# Two atoms with contact interaction in a harmonic trap

## Premises

Two distinguishable atoms of masses $m_1,m_2$ occupy one lattice site. The site is modelled by isotropic harmonic wells with a common centre and angular frequencies $\omega_1,\omega_2$. Put $M=m_1+m_2$, $\mu=m_1m_2/M$, $\mathbf R=(m_1\mathbf r_1+m_2\mathbf r_2)/M$ and $\mathbf r=\mathbf r_1-\mathbf r_2$, with conjugate momenta $\mathbf P,\mathbf p$.

The interaction is the regularized pseudopotential with an energy-independent scattering length $a$:

$$V_c\psi=\frac{2\pi\hbar^2a}{\mu}\,\delta^3(\mathbf r)\,\partial_r(r\psi).$$

It is equivalent to the condition $\psi\propto 1/r-1/a$ on the s wave as $r\to0$. Completing the square in the trap potential gives

$$H=\frac{P^2}{2M}+\frac12M\Omega^2(\mathbf R+\beta\mathbf r)^2+H_r,\qquad H_r=\frac{p^2}{2\mu}+\frac12\mu\omega^2r^2+V_c,\tag{1}$$

$$\Omega^2=\frac{m_1\omega_1^2+m_2\omega_2^2}{M},\qquad \omega=\frac{\omega_1\omega_2}{\Omega},\qquad \beta=\frac{\mu(\omega_1^2-\omega_2^2)}{M\Omega^2}.$$

For $\omega_1=\omega_2$, $\beta=0$: the centre of mass separates, and the eigenvalues $E$ of $H_r$ are the relative energies.

Define $d=\sqrt{\hbar/\mu\omega}$, $x=r/d$, $\epsilon=E/\hbar\omega$ and $\eta=d/a$. Unitarity means $\eta=0$. The s-wave function $u=r\psi$ of $H_r$ obeys

$$-\tfrac12u''+\tfrac12x^2u=\epsilon u,\qquad u'(0)=-\eta\,u(0).\tag{2}$$

Both equations follow from making

$$Q[u]=\frac12\int_0^\infty\left(u'^2+x^2u^2\right)dx-\frac{\eta}{2}\,u(0)^2$$

stationary at fixed $\int_0^\infty u^2dx$, with $u(0)$ free. Trial functions therefore need not obey the boundary condition.

## Two-function model

One fixed trial function gives an energy linear in $\eta$, which cannot join two different finite values at $\eta=0$ and $\eta\to-\infty$. Take two:

$$u=c_0u_0+c_1u_1,\qquad u_0=e^{-x^2/2},\qquad u_1=x\,e^{-x^2/2}.$$

Here $u_0$ solves (2) at unitarity with $\epsilon=1/2$, and $u_1$ solves it at $a=0$ with $\epsilon=3/2$. Gaussian integrals give the overlap and energy matrices

$$S=\begin{pmatrix}\sqrt\pi/2&1/2\\1/2&\sqrt\pi/4\end{pmatrix},\qquad Q=\begin{pmatrix}\sqrt\pi/4-\eta/2&1/4\\1/4&3\sqrt\pi/8\end{pmatrix}.$$

With $y=\epsilon-1/2$, the condition $\det(Q-\epsilon S)=0$ reads

$$(\pi-2)y^2-(\pi-\sqrt\pi\,\eta)\,y-\sqrt\pi\,\eta=0.$$

Solved for $\eta$,

$$\frac da=-\sqrt\pi\,y+\frac{2}{\sqrt\pi}\,\frac{y^2}{y-1}.\tag{3}$$

Solved for the energy,

$$\epsilon_\pm(\eta)=\frac12+\frac{\pi-\sqrt\pi\,\eta\pm\sqrt{(\sqrt\pi\,\eta+\pi-4)^2+8(\pi-2)}}{2(\pi-2)}.\tag{4}$$

**Near unitarity.** The zero of (3) at $y=0$ gives

$$\epsilon=\frac12-\frac{1}{\sqrt\pi}\,\frac da+O(\eta^2).\tag{5}$$

**Small $a$.** Put $s=\epsilon-3/2$. Near its pole, (3) has the form

$$\frac da=\frac{2}{\sqrt\pi}\left[\frac1s+C+O(s)\right],\tag{6}$$

with $C=2-\pi/2$. Inversion gives

$$\epsilon=\frac32+\frac{2}{\sqrt\pi}\,\frac ad+\frac{4C}{\pi}\left(\frac ad\right)^2+O(a^3/d^3).\tag{7}$$

This root is $\epsilon_-$ for $a<0$ and $\epsilon_+$ for $a>0$.

## General statement

The solution of the differential equation in (2) that decays at infinity is $u=x\,e^{-x^2/2}\,U(\alpha,3/2,x^2)$, where $U$ is Tricomi's function and $\alpha=3/4-\epsilon/2$. At small $x$,

$$u=\frac{\sqrt\pi}{\Gamma(\alpha)}-\frac{2\sqrt\pi}{\Gamma(\alpha-1/2)}\,x+O(x^2).$$

The boundary condition then gives

$$\boxed{\;2\,\frac{\Gamma\!\left(\frac34-\frac{E}{2\hbar\omega}\right)}{\Gamma\!\left(\frac14-\frac{E}{2\hbar\omega}\right)}=\frac da\;}\tag{8}$$

Call its two lowest roots $\epsilon_0(\eta)$ and $\epsilon_1(\eta)$.

- **Unitarity.** The poles of the denominator give $E=(2n+\frac12)\hbar\omega$, $n=0,1,2,\dots$ Near the lowest one the left side is $-\sqrt\pi\,y+O(y^2)$, which reproduces (5).
- **No interaction.** The poles of the numerator give $E=(2n+\frac32)\hbar\omega$.
- **Small $a$.** Use $\Gamma(-s/2)=-2/s-\gamma+O(s)$, $\Gamma(-\frac12)=-2\sqrt\pi$ and $\Gamma'(-\frac12)/\Gamma(-\frac12)=2-\gamma-2\ln2$, with $\gamma$ Euler's constant. Then (8) takes the form (6) with $C=1-\ln2$.

By (7), the lowest trap level shifts to first order by

$$\Delta E=\frac{2a}{\sqrt\pi\,d}\,\hbar\omega.\tag{9}$$

## Comparison

The model and (8) share the lowest energy at unitarity, its slope in $\eta$, the lowest trap level and the shift (9). They part at order $a^2$: $C$ is 0.429 in the model and 0.307 in (8).

By the Rayleigh–Ritz theorem, $\epsilon_-\ge\epsilon_0$ and $\epsilon_+\ge\epsilon_1$:

| $d/a$ | $\epsilon_-$, model | $\epsilon_0$, from (8) | $\epsilon_+$, model | $\epsilon_1$, from (8) |
|---|---|---|---|---|
| −10 | 1.3931 | 1.3920 | 17.885 | 3.338 |
| −1 | 0.8974 | 0.8927 | 4.407 | 2.755 |
| 0 | 1/2 | 1/2 | 3.252 | 5/2 |
| 1 | -0.2832 | -0.3424 | 2.482 | 2.221 |
| 10 | -13.39 | -50.00 | 1.618 | 1.615 |

For $\eta\to+\infty$, Stirling's formula turns (8) into $\sqrt{-2\epsilon}\simeq\eta$. This is the dimer, $E\simeq-\hbar^2/2\mu a^2$. The model, whose functions have the fixed width $d$, gives $\epsilon_-\simeq-\sqrt\pi\,\eta/(\pi-2)$ instead.

As $\eta=d/a$ runs through unitarity, the plot follows the model energies $\epsilon_\pm$ of (4) and the two lowest roots $\epsilon_0,\epsilon_1$ of (8). The lower model branch stays just above $\epsilon_0$ for $\eta<0$ and touches it at $\eta=0$, but does not keep up with its quadratic descent into the dimer. The upper branch approaches $\epsilon_1$ only for positive $\eta$, where both tend to $3/2$.

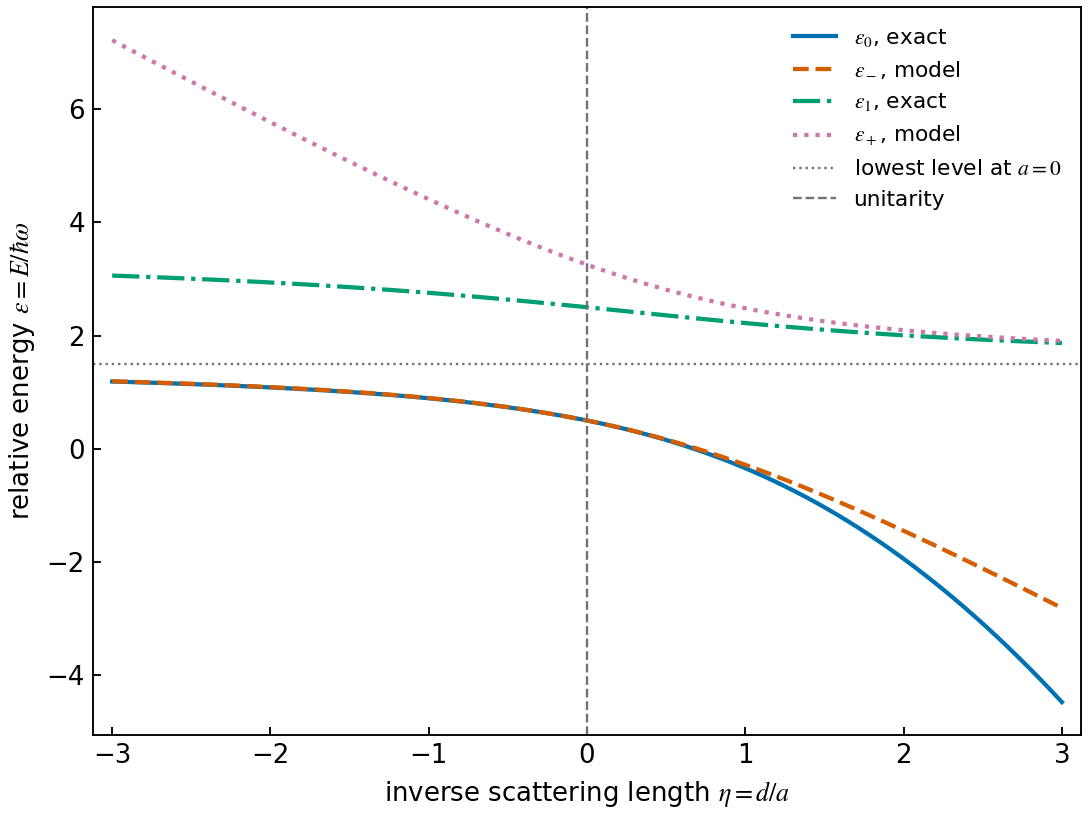

The enlarged basis $x^ke^{-x^2/2}$, $k=0,\dots,N-1$, contains the Hermite functions of order below $N$. The even ones solve (2) at unitarity and the odd ones at $a=0$. Each added function thus supplies one more zero or pole of (8); the third supplies $\epsilon=5/2$ at unitarity.

## Unequal trap frequencies

For $\beta\neq0$, (1) couples $\mathbf R$ to $\mathbf r$. Equation (8) then bounds the ground-state energy $\mathcal E$ of $H$ from both sides.

**Lower bound.** At each fixed $\mathbf r$, the first two terms of (1) form a displaced oscillator, with energy at least $\frac32\hbar\Omega$. The remainder $H_r$ is at least $\hbar\omega\,\epsilon_0(d/a)$.

**Upper bound.** Without interaction, the normalized ground state is $G\propto\exp(-r_1^2/2d_1^2-r_2^2/2d_2^2)$, with $d_i^2=\hbar/m_i\omega_i$ and energy $\mathcal E_0=\frac32\hbar(\omega_1+\omega_2)$. The distribution of $\mathbf r$ is a convolution of two Gaussians:

$$\rho(r)=\int G^2\,d^3R=\frac{e^{-r^2/D^2}}{\pi^{3/2}D^3},\qquad D^2=d_1^2+d_2^2.$$

Define $\omega_*=\hbar/\mu D^2$ and take trial states $Gf(r)$. For $r>0$,

$$G\,(H-\mathcal E_0)\,Gf=-\frac{\hbar^2}{2\mu}\nabla_r\cdot(G^2\nabla_rf).$$

Integration over $\mathbf R$ gives the condition for a stationary trial energy $\mathcal E_t$:

$$-\frac{\hbar^2}{2\mu}\nabla\cdot(\rho\nabla f)=(\mathcal E_t-\mathcal E_0)\,\rho f.$$

With $\psi=\sqrt\rho\,f$ this is the s-wave problem of $H_r$ with $d\to D$, $\omega\to\omega_*$ and $E=\mathcal E_t-\mathcal E_0+\frac32\hbar\omega_*$. The contact condition is unchanged because $\rho'(0)=0$. Hence

$$\frac32\hbar\Omega+\hbar\omega\,\epsilon_0(d/a)\;\le\;\mathcal E\;\le\;\mathcal E_0+\hbar\omega_*\left[\epsilon_0(D/a)-\frac32\right].\tag{10}$$

The bounds coincide for $\omega_1=\omega_2$. The two-function model is the choice $f=c_0D/r+c_1$; it replaces $\epsilon_0$ by $\epsilon_-$ in the upper bound.

**Small $a$.** First-order perturbation theory in the state $G$ gives

$$\Delta\mathcal E=\frac{2\pi\hbar^2a}{\mu}\,\rho(0)=\frac{2a}{\sqrt\pi\,D}\,\hbar\omega_*.\tag{11}$$

This is (9) with $D$ and $\omega_*$. The two-function model therefore gives the first-order shift at any ratio $\omega_1/\omega_2$.

## Numbers for a ⁴⁰K–⁸⁷Rb pair

Take $m_1$ = 39.964 amu (K) and $m_2$ = 86.909 amu (Rb). Assume a model site with $\omega_1/2\pi$ = 40 kHz and $\omega_2/2\pi$ = 30 kHz. Then:

- $\beta$ = 0.135 and $\mathcal E_0/h$ = 105 kHz;
- $\Omega/2\pi$ = 33.47 kHz, $\omega/2\pi$ = 35.85 kHz and $d$ = 101.5 nm;
- $\omega_*/2\pi$ = 36.20 kHz and $D$ = 101.0 nm.

The table gives the interaction shift $(\mathcal E-\mathcal E_0)/h$ of this model site, in kHz, for assumed scattering lengths.

| $a$ | Lower bound (10) | Upper bound (10) | Two functions | First order (11) |
|---|---|---|---|---|
| −10 nm | -4.834 | -3.873 | -3.835 | -4.044 |
| −100 nm | -22.65 | -21.89 | -21.72 | -40.44 |
| unitarity | -36.86 | -36.20 | -36.20 | diverges |

In the second row the first-order value lies below the lower bound, so (10) excludes it. At unitarity the two-function energy equals the upper bound $\mathcal E_0-\hbar\omega_*$, and (10) confines $\mathcal E/h$ between 68.14 and 68.80 kHz.